# Rydberg pair interaction: the Förster crossover and the $n^{*11}$ law

**Problem.** Two identical Rydberg excitons, each in a state $nS$, are held a distance $R$ apart in a dielectric. Find their interaction energy $U(R)$ when the pair is coupled to one other pair level, and give its limits at large and small $R$. Derive how the coefficients of these limits depend on the effective quantum number $n^*$. Find the blockade radius under a coherent drive. Evaluate the results for a model of Cu₂O with $n$ from 15 to 25.

## Premises and conventions

**P1. Medium.** The medium is uniform and isotropic, with relative permittivity $\varepsilon$. Two elementary charges a distance $r$ apart have the energy $\pm\kappa/r$, where $\kappa=e^2/(4\pi\varepsilon_0\varepsilon)$. The interaction is taken as instantaneous. This is the near-zone premise $KR\ll1$, where $K=\sqrt{\varepsilon}\,|\Delta E|/(\hbar c)$ is the wavenumber belonging to the single-exciton transition energy $\Delta E$.

**P2. Exciton.** An exciton consists of an electron and a hole of equal masses, with reduced mass $\mu$ and relative coordinate $\mathbf r$. The units of length and energy are

$$a=\frac{\hbar^2}{\mu\kappa},\qquad \mathcal R=\frac{\kappa}{2a}.$$

Each angular momentum $l$ has a constant quantum defect $\delta_l$. It is built into the model by replacing $l$ in the centrifugal term with $\lambda=l-\delta_l>-1/2$. With $\xi=r/a$, band gap $E_g$ and energy $E=E_g-\mathcal R/\nu^2$, the reduced radial function obeys

$$-\frac12\frac{d^2u}{d\xi^2}+\left[\frac{\lambda(\lambda+1)}{2\xi^2}-\frac1\xi\right]u=-\frac{u}{2\nu^2},\tag{1}$$

with $u\propto\xi^{\lambda+1}$ at the origin.

**P3. Geometry.** The two centres of mass are fixed on the $z$ axis. Their distance $R$ is large compared with the size of an exciton, and the interaction is kept to leading order in size over distance. Exchange between the excitons is omitted, spin is a spectator, and the states do not decay.

**P4. One channel.** The pair Hamiltonian is truncated to the initial state $|SS\rangle$ and one level of two $P$ excitons, called the channel. Step 6 relaxes this premise at large $R$.

**P5. High excitation.** Scaling laws refer to large $\nu$ at fixed quantum defects and fixed differences of principal quantum numbers. Radial integrals are evaluated to leading order in $1/\nu$ with WKB functions.

**Signs.** The Förster defect $d$ is the energy of the channel minus the energy of the initial pair. The shift $U$ is measured from the initial pair at infinite separation. The coefficient $C_3$ is positive, and $C_6$ is defined by $U\to-C_6/R^6$, so that $C_6>0$ means attraction.

## Step 1. Levels of one exciton

Put $t=2\xi/\nu$ and $u=t^{\lambda+1}e^{-t/2}f(t)$ in (1). The equation becomes Laguerre's equation,

$$tf''+(2\lambda+2-t)f'+(\nu-\lambda-1)f=0 .$$

The solution regular at the origin gives a normalisable $u$ when its series terminates, that is, when $\nu-\lambda-1$ is an integer $n_r\ge0$. With the principal quantum number $n=n_r+l+1$, this gives

$$E_{nl}=E_g-\frac{\mathcal R}{\nu^2},\qquad \nu=n-\delta_l .\tag{2}$$

Thus $\nu$ is the effective quantum number $n^*$. The functions with $\int u^2d\xi=1$, signed so as to be positive in the outer tail, are

$$u=(-1)^{n_r}\sqrt{\frac{n_r!}{\nu^2\,\Gamma(\nu+\lambda+1)}}\;t^{\lambda+1}e^{-t/2}L_{n_r}^{2\lambda+1}(t).\tag{3}$$

For $\xi$ of order $\nu^2$, the centrifugal term in (1) is of order $\nu^{-4}$, while the Coulomb term and the energy are of order $\nu^{-2}$. At leading order the outer turning point therefore follows from $1/\xi=1/(2\nu^2)$. It lies at $r_+=2\nu^2a$, which is the size meant in P3.

## Step 2. The dipole–dipole operator

In exciton $i$ the electron is at $+\mathbf r_i/2$ from the centre and the hole at $-\mathbf r_i/2$. Let $\mathbf R$ join the centres, and define $\mathbf b_\pm=(\mathbf r_2\pm\mathbf r_1)/2$. Like charges of the two excitons are separated by $\mathbf R\pm\mathbf b_-$ and unlike charges by $\mathbf R\pm\mathbf b_+$. By P1 their energy is

$$\hat V=\kappa\left[\frac1{|\mathbf R+\mathbf b_-|}+\frac1{|\mathbf R-\mathbf b_-|}-\frac1{|\mathbf R+\mathbf b_+|}-\frac1{|\mathbf R-\mathbf b_+|}\right].$$

For $b<R$ the Legendre expansion converges. Its odd orders cancel in each pair of terms:

$$\frac1{|\mathbf R+\mathbf b|}+\frac1{|\mathbf R-\mathbf b|}=\frac2R+\frac{3b_z^2-b^2}{R^3}+O\!\left(\frac{b^4}{R^5}\right).$$

The terms $2/R$ cancel between like and unlike charges. Since $b_+^2-b_-^2=\mathbf r_1\cdot\mathbf r_2$ and $b_{+z}^2-b_{-z}^2=z_1z_2$, the leading term is

$$\hat V=\frac{\kappa}{R^3}\,(x_1x_2+y_1y_2-2z_1z_2).\tag{4}$$

Within the classically allowed region $b_\pm\le r_+$, so the parameter of this expansion is $(r_+/R)^2$.

## Step 3. Reduction to two states

Use the real $P$ orbitals, with angular parts $\sqrt{3/4\pi}\;r_\alpha/r$ for $\alpha=x,y,z$. The $S$ orbital has the angular part $1/\sqrt{4\pi}$, so multiplying it by $r_\alpha$ produces a pure $P_\alpha$ function. The angular average of $r_\alpha r_\beta/r^2$ is $\delta_{\alpha\beta}/3$. Hence

$$\langle (n+j)P_\beta|\,r_\alpha\,|nS\rangle=\frac{\rho_j}{\sqrt3}\,\delta_{\alpha\beta},\qquad \rho_j=a\int_0^\infty u_{n+j,P}\;\xi\;u_{nS}\,d\xi .\tag{5}$$

The operator (4) thus takes $|SS\rangle$ into states with two $P$ excitons. Let the channel $(j,k)$ consist of the states with one exciton in $(n+j)P$ and the other in $(n+k)P$. Its defect is

$$d=E_{n+j,P}+E_{n+k,P}-2E_{nS}.\tag{6}$$

For $j=k$ the channel has nine states. By (4) and (5), the part of $\hat V|SS\rangle$ that lies in it is

$$\frac{\kappa\rho_j^2}{3R^3}\Big(|P_xP_x\rangle+|P_yP_y\rangle-2|P_zP_z\rangle\Big).$$

The vector in brackets has the norm $\sqrt{1+1+4}=\sqrt6$. For $j\ne k$, the factor $\rho_j^2$ becomes $\rho_j\rho_k$, and a second, orthogonal vector appears with the two shells interchanged, which raises the norm by $\sqrt2$. In both cases the result is $(C_3/R^3)|B\rangle$, with a normalised state $|B\rangle$ whose sign is chosen to make $C_3$ positive:

$$C_3=\sqrt{\frac{2w}{3}}\;\kappa\,|\rho_j\rho_k|,\qquad w=\begin{cases}1,&j=k,\\2,&j\ne k.\end{cases}\tag{7}$$

Channel states orthogonal to $|B\rangle$ have no matrix element with $|SS\rangle$. Moreover, $\mathbf r$ is odd under inversion, so it has no matrix element between two $S$ states or between two $P$ states. Consequently $\langle SS|\hat V|SS\rangle=0$, and $\hat V$ vanishes within the channel. The orthogonal states decouple, and under P4 the Hamiltonian in the basis $|SS\rangle,|B\rangle$ is

$$H=\begin{pmatrix}0&V\\V&d\end{pmatrix},\qquad V=\frac{C_3}{R^3}.\tag{8}$$

## Step 4. The pair potential and its crossover

The condition $\det(H-U)=0$ reads

$$U^2-dU-V^2=0,\tag{9}$$

with the roots $d/2\pm\sqrt{d^2/4+V^2}$. As $R\to\infty$ they tend to $d/2\pm|d|/2$. For $d\ne0$, the root belonging to the initial pair is the one that tends to zero, and this fixes the sign:

$$\boxed{U(R)=\frac d2-\operatorname{sgn}(d)\sqrt{\frac{d^2}{4}+\frac{C_3^2}{R^6}}}\tag{10}$$

The other root is $d-U$. The sign of $U$ is opposite to that of $d$ at every distance, so a channel above the initial pair gives attraction and a channel below it gives repulsion.

Define the crossover radius $R_c$ as the distance at which the two terms under the root are equal. Then

$$R_c=\left(\frac{2C_3}{|d|}\right)^{1/3},\qquad U=\frac d2\,(1-q),\qquad q=\sqrt{1+\left(\frac{R_c}{R}\right)^6}.\tag{11}$$

**Van der Waals limit, $R\gg R_c$.** Apply $\sqrt{1+\zeta}=1+\zeta/2-\zeta^2/8+\dots$ with $\zeta=V^2/(d/2)^2$. The result is

$$U=-\frac{C_6}{R^6}+\frac{C_3^4}{d^3R^{12}}-\dots,\qquad C_6=\frac{C_3^2}{d}.\tag{12}$$

**Resonant limit, $R\ll R_c$.** Take $V$ out of the root and expand in $1/\zeta$:

$$U=-\operatorname{sgn}(d)\,\frac{C_3}{R^3}+\frac d2+O\!\left(\frac{d^2}{V}\right).\tag{13}$$

The leading term has the magnitude $C_3/R^3$ and the same sign as the van der Waals tail. Together with P3, this limit requires $r_+\ll R\ll R_c$. At a Förster resonance, $d=0$, the eigenvalues of (8) are $\pm C_3/R^3$, with the eigenvectors $(|SS\rangle\pm|B\rangle)/\sqrt2$, and there is no $R^{-6}$ range.

**Mixing and local exponent.** The first row of the eigenvalue equation gives the ratio $U/V$ for the amplitudes of $|B\rangle$ and $|SS\rangle$. With $U^2=d^2(q-1)^2/4$ and $V^2=d^2(q^2-1)/4$, the weight of the channel in the eigenstate is

$$\chi=\frac{U^2}{U^2+V^2}=\frac12\left(1-\frac1q\right).$$

Differentiating $q^2$ gives $dq/d\ln R=-3(q^2-1)/q$. Since $|U|\propto q-1$, the local exponent of the potential is

$$\gamma=-\frac{d\ln|U|}{d\ln R}=3\left(1+\frac1q\right)=6\,(1-\chi).\tag{14}$$

As the excitons approach, $\chi$ rises from 0 towards 1/2 and $\gamma$ falls from 6 towards 3. Because $\gamma$ is positive, $|U|$ decreases monotonically with $R$.

## Step 5. Scaling with the effective quantum number

From here on $\nu=n^*=n-\delta_S$ refers to the initial state. The state $(n+j)P$ has the effective quantum number $\nu+s_j$, where

$$s_j=j+\sigma,\qquad \sigma=\delta_S-\delta_P .$$

### The defect

Insert (2) in (6). The band gap cancels, and the expansion $(\nu+s)^{-2}=\nu^{-2}-2s\nu^{-3}+3s^2\nu^{-4}-\dots$ gives

$$d=\mathcal R\left[\frac2{\nu^2}-\frac1{(\nu+s_j)^2}-\frac1{(\nu+s_k)^2}\right]=\frac{2\mathcal R\,(s_j+s_k)}{\nu^3}-\frac{3\mathcal R\,(s_j^2+s_k^2)}{\nu^4}+\dots\tag{15}$$

Hence $d\propto\nu^{-3}$ at large $\nu$, provided that $s_j+s_k\ne0$.

### The radial integral

By Step 1, the local wavenumber at leading order is $p=\sqrt{2/\xi-1/\nu^2}$. The WKB function that joins the decaying outer tail is

$$u\simeq\sqrt{\frac{2}{\pi\nu^3p}}\,\cos\!\left(\Phi-\frac\pi4\right),\qquad \Phi=\int_\xi^{2\nu^2}p\,d\xi' .$$

Substitute $\xi=\nu^2(1+\cos\eta)$, where $\eta$ runs from 0 at the outer turning point to $\pi$ at the origin. Then

$$p=\frac1\nu\tan\frac\eta2,\qquad \frac{|d\xi|}{p}=\nu^3(1+\cos\eta)\,d\eta .$$

The integral of $d\xi/p$ over the allowed region is $\pi\nu^3$. With the mean value 1/2 of the squared cosine, this confirms the normalisation.

The $S$ and $P$ functions differ in $\nu$ by $s_j$, so their phases differ by $s_j\,\partial\Phi/\partial\nu$ at fixed $\xi$. The moving upper limit contributes nothing to the derivative, because $p$ vanishes there. With $\partial p/\partial\nu=1/(\nu^3p)$,

$$\frac{\partial\Phi}{\partial\nu}=\frac1{\nu^3}\int_\xi^{2\nu^2}\frac{d\xi'}{p}=\eta+\sin\eta .$$

The product of the two cosines in (5) is half the cosine of the phase difference plus half the cosine of the phase sum. The sum oscillates a number of times of order $\nu$ across the orbit, and its integral drops out at leading order. Evaluate the slowly varying factors at the mean quantum number $\bar\nu_j=\nu+s_j/2$. The remaining integral is

$$\rho_j\simeq\frac{a}{\pi\bar\nu_j^3}\int\frac{d\xi}{p}\;\xi\,\cos\!\big[s_j(\eta+\sin\eta)\big],$$

and the substitution turns it into

$$\rho_j\simeq a\,\bar\nu_j^{\,2}\,g(s_j),\qquad g(s)=\frac1\pi\int_0^\pi(1+\cos\eta)^2\cos\!\big[s(\eta+\sin\eta)\big]\,d\eta .\tag{16}$$

The function $g$ does not depend on $\nu$, and $g(0)=3/2$. Hence $\rho_j\propto\nu^2$ at large $\nu$, provided that $g(s_j)\ne0$.

### The coefficients

Insert (16) in (7), with $\kappa=2\mathcal Ra$ and $\bar\nu_j/\nu\to1$:

$$C_3\simeq2\sqrt{\frac{2w}{3}}\;\mathcal Ra^3\,|g(s_j)\,g(s_k)|\;\nu^4 .\tag{17}$$

Squaring this and dividing by the leading term of (15) gives

$$\boxed{C_6\simeq A\,n^{*11},\qquad A=\frac{4w}{3}\,\mathcal Ra^6\,\frac{g(s_j)^2\,g(s_k)^2}{s_j+s_k}}\tag{18}$$

In this exponent, the four dipole matrix elements supply two powers each, and the inverse defect supplies three. The law requires the first term of the expansion (15) to dominate the second, that is,

$$\nu\gg\frac{3\,(s_j^2+s_k^2)}{2\,|s_j+s_k|}.$$

If instead $s_j=-s_k\ne0$, the defect starts at order $\nu^{-4}$, and the same steps give $C_6\propto\nu^{12}$.

Under the conditions of (18), equation (11) gives $R_c\propto(\nu^4\nu^3)^{1/3}=\nu^{7/3}$. The ratio $R_c/r_+$, which sets the width of the resonant range, therefore grows as $\nu^{1/3}$.

## Step 6. Several channels at large distance

Consider a finite set of channels with non-zero defects $d_{jk}$, and take $R$ so large that every coupling is small compared with its defect. The first-order shift vanishes by parity. In second-order perturbation theory each channel adds its own term $-V^2/d$, so that

$$C_6^{\rm sum}=\frac23\,\kappa^2\sum_{j,k}\frac{\rho_j^2\rho_k^2}{d_{jk}} .\tag{19}$$

The sum runs over ordered pairs, which accounts for the factor $w$. If $2\sigma$ is not an integer, no $s_j+s_k$ vanishes, and each term has the form (18). The sum then scales as $n^{*11}$ too, unless the coefficients $A$ add up to zero.

## Step 7. The blockade radius

Let each centre be either empty, $|0\rangle$, or occupied by an $nS$ exciton. Drive both centres in phase and on resonance, with Rabi frequency $\Omega$. In the rotating frame and the rotating-wave approximation, the drive is

$$H_\Omega=\frac{\hbar\Omega}{2}\sum_{i=1,2}\big(|S\rangle\langle0|+|0\rangle\langle S|\big)_i .$$

It takes the empty state to $(|S0\rangle+|0S\rangle)/\sqrt2$, which has zero energy in this frame. It couples that state in turn to $|SS\rangle$, with the matrix element $\hbar\Omega/\sqrt2$.

The doubly excited eigenstates of (8) are detuned by $U$ and $d-U$, whose magnitudes are $|U|$ and $|U|+|d|$. To first order in $\hbar\Omega/|U|$, the doubly excited admixture therefore has a norm of at most $\hbar\Omega/(\sqrt2\,|U|)$. Double excitation is blocked when $|U|\gg\hbar\Omega$.

By convention the blockade radius is defined by $|U(R_b)|=\hbar\Omega$. This has a single solution, since $|U|$ is monotonic and takes all positive values. Because $U$ and $d$ have opposite signs, (9) can be written as $V^2=|U|\,(|U|+|d|)$. Setting $|U|=\hbar\Omega$ and $V=C_3/R_b^3$ gives

$$\boxed{R_b=\left[\frac{C_3^2}{\hbar\Omega\,(\hbar\Omega+|d|)}\right]^{1/6}=R_6\left(1+\frac{\hbar\Omega}{|d|}\right)^{-1/6},\qquad R_6=\left(\frac{|C_6|}{\hbar\Omega}\right)^{1/6}}\tag{20}$$

Two limits follow at fixed $\Omega$:

- For $\hbar\Omega\ll|d|$, the radius is $R_b\simeq R_6\propto n^{*11/6}$.
- For $\hbar\Omega\gg|d|$, the radius is $R_b\simeq(C_3/\hbar\Omega)^{1/3}\propto n^{*4/3}$.

Both require $R_b\gg r_+$ by P3. By (20), the van der Waals value $R_6$ exceeds $R_b$ at every drive strength.

At $R=R_c$ one has $q=\sqrt2$, so (11) shows that the blockade radius equals the crossover radius when

$$\hbar\Omega=\frac{\sqrt2-1}{2}\,|d| .\tag{21}$$

Inserting $V^2=\hbar\Omega(\hbar\Omega+|d|)$ in the channel weight gives $\chi(R_b)=\hbar\Omega/(2\hbar\Omega+|d|)$, and (14) then gives the local exponent at the blockade radius.

## Step 8. Numerical illustration: a model of Cu₂O excitons

For $\varepsilon$ take the static dielectric constant of Cu₂O, 7.5 (compiled value, Kavoulakis 1997). The following parameters are assumed:

- electron and hole masses of 0.8 free-electron masses each;
- quantum defects $\delta_S$ = 0.25 and $\delta_P$ = 0.1;
- a drive with $\hbar\Omega$ = 1 μeV, the same for every $n$.

All results below belong to this model, with its assumed parameters and its single channel.

The units of P2 are $a$ = 0.992 nm and $\mathcal R$ = 96.8 meV. Choose the channel $nS+nS\to nP+nP$, for which $j=k=0$, $w=1$ and $s_0=\sigma$ = 0.15. Quadrature of (16) gives $g(\sigma)$ = 1.461. The working formulas are

$$\rho_0=a\left(\nu+\frac\sigma2\right)^2g(\sigma),\qquad C_3=\sqrt{\frac23}\,\kappa\rho_0^2,\qquad d=2\mathcal R\left[\frac1{\nu^2}-\frac1{(\nu+\sigma)^2}\right],$$

together with (11), (12), (14) and (20). At $n$ = 15, direct integration of (5) with the functions (3) gives $\rho_0$ = 320.6 nm, against 318.6 nm from the WKB formula used in the table.

| Quantity | $n$ = 15 | $n$ = 20 | $n$ = 25 |
|---|---|---|---|
| $n^*$ | 14.75 | 19.75 | 24.75 |
| $\rho_0$ (nm) | 319 | 570 | 894 |
| $d$ (μeV) | 17.8 | 7.45 | 3.79 |
| $C_3$ (μeV μm³) | 15.9 | 50.9 | 125 |
| $C_6$ (μeV μm⁶) | 14.2 | 348 | 4130 |
| $r_+$ (μm) | 0.432 | 0.774 | 1.22 |
| $R_c$ (μm) | 1.21 | 2.39 | 4.04 |
| $R_6$ (μm) | 1.56 | 2.65 | 4.01 |
| $R_b$ (μm) | 1.54 | 2.60 | 3.85 |
| $\gamma(R_b)$ | 5.70 | 5.37 | 4.96 |

**Sign and scaling.** The defect is positive, so the model pair attracts. Between the first and last columns $C_6$ grows by a factor of 290. This corresponds to a mean exponent $\Delta\ln C_6/\Delta\ln n^*$ = 10.96, to be compared with the limit 11. The coefficient in (18) is $A$ = 1.87 × 10⁻¹² μeV μm⁶, which gives the asymptotic value $C_6$ = 334 μeV μm⁶ at $n$ = 20. At the same $n$, the sum (19) over $j,k=-1,0,1$, evaluated with (15) and (16), is 0.90 times the single-channel value in the table.

**Premises.** With $\Delta E=d/2$, the near-zone parameter $KR_b$ of P1 is 1.9 × 10⁻⁴ at $n$ = 15 and 1.0 × 10⁻⁴ at $n$ = 25. The expansion parameter $(r_+/R_b)^2$ of Step 2 is 0.078 and 0.10 at the same two levels. In all three columns $R_c$ is less than four times $r_+$. These parameters therefore leave no wide interval $r_+\ll R\ll R_c$ for the pure $R^{-3}$ law, and the table describes the van der Waals side and the crossover.

The distance $R$ is varied in the figure at fixed $n$ = 25, with $|U|$ from (10) and its two limits drawn on logarithmic axes. The potential lies below both limits: it joins $C_6/R^6$ beyond $R_c$ = 4.04 μm and comes close to $C_3/R^3$ only as $R$ nears $r_+$ = 1.22 μm, where P3 no longer holds. It crosses the line $\hbar\Omega$ = 1 μeV at the blockade radius, just inside $R_c$.

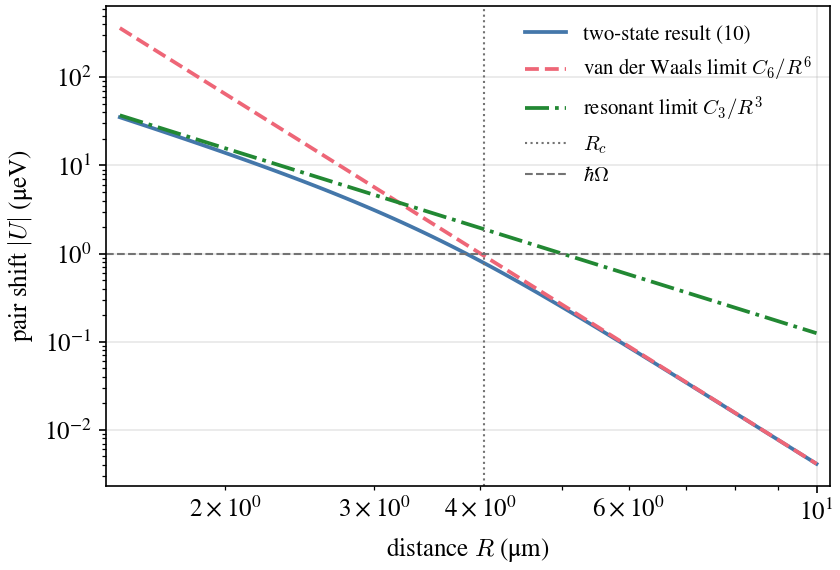

**Blockade.** At $n$ = 15 the blockade radius lies outside $R_c$, and $R_6$ exceeds it by 0.91 %. The defect falls as $n$ rises, and with $n$ treated as continuous, condition (21) is met at $n$ = 23.1. At $n$ = 25 the blockade radius of 3.85 μm lies inside $R_c$, the local exponent there has fallen to 4.96, and $R_6$ exceeds $R_b$ by 4.0 %.